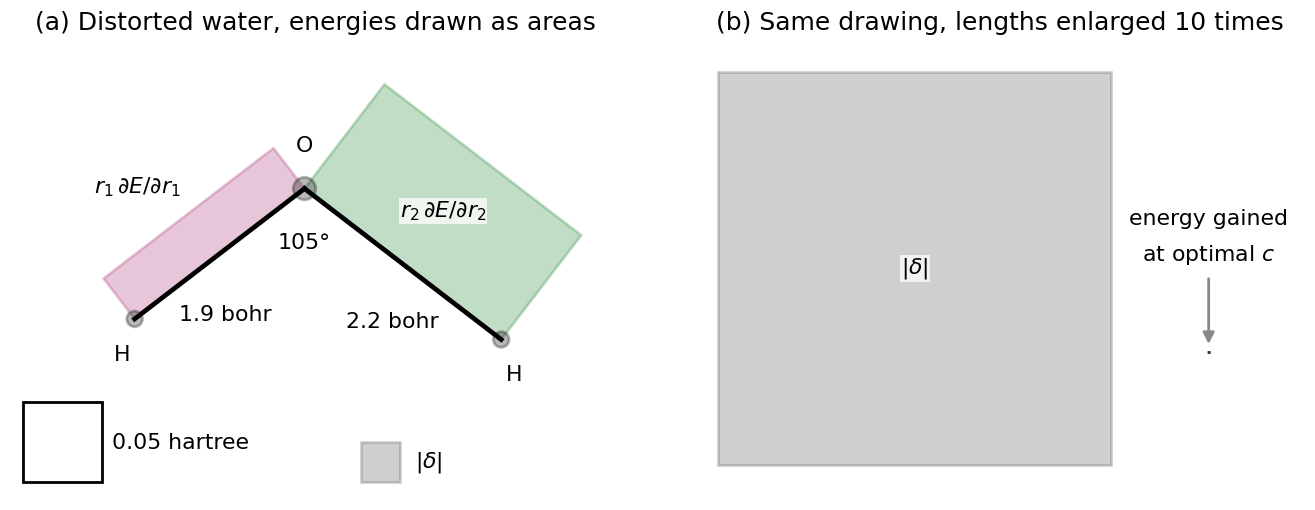

**1. Which bond pulls harder in this distorted water molecule?**

Each coloured rectangle has a bond length $r_i$ as its long side and the energy slope $\partial E/\partial r_i$ as its short side. The long sides are nearly alike; the short sides are not. The right-hand bond therefore dominates through its steeper slope, much more than through its extra length.

**2. How large is the virial defect beside these bond terms?**

For an exact solution, kinetic energy $T$, potential energy $V$ and the total coloured area $W$ satisfy $2T+V+W=0$. This Hartree–Fock calculation in the small 6-31G basis leaves a remainder $\delta$. Compare the sides of the grey and open squares in (a), then square the ratio: $|\delta|\approx0.0125$ hartree. The coloured areas hold about seven open squares, so $W$ is nearly thirty times larger. The bond terms are essential; the defect is a visible correction.

**3. How much energy is gained by removing the defect?**

Let $c$ multiply the inverse length scale of all basis functions; its optimal value makes $\delta=0$. In (b), well over a hundred dots would fit along one side of the grey square, hence over $10^4$ in its area. The gain is below about $10^{-6}$ hartree.

**4. How far must $c$ move, and what happens to $T$?**

Near the minimum, $E$ is quadratic in $\ln c$, with initial slope $\delta$. The gain is thus $\tfrac12|\delta|\,|\ln c|$, and $|\ln c|$ is twice the dot-to-square area ratio: about $10^{-4}$. Since $T+V=E$, the remainder in question 2 gives $T=\delta-E-W$. Here $\delta$ is negative. As it goes to zero, $E$ and $W$ barely change, so $T$ rises by about the whole grey square, and $V$ falls by about as much.

**5. Does the tiny dot mean that the basis is good?**

No. It measures only the error in the common length scale. At the same geometry, the larger cc-pVTZ basis lowers the energy by 0.066 hartree, more than the open square in (a) and about $10^5$ dots.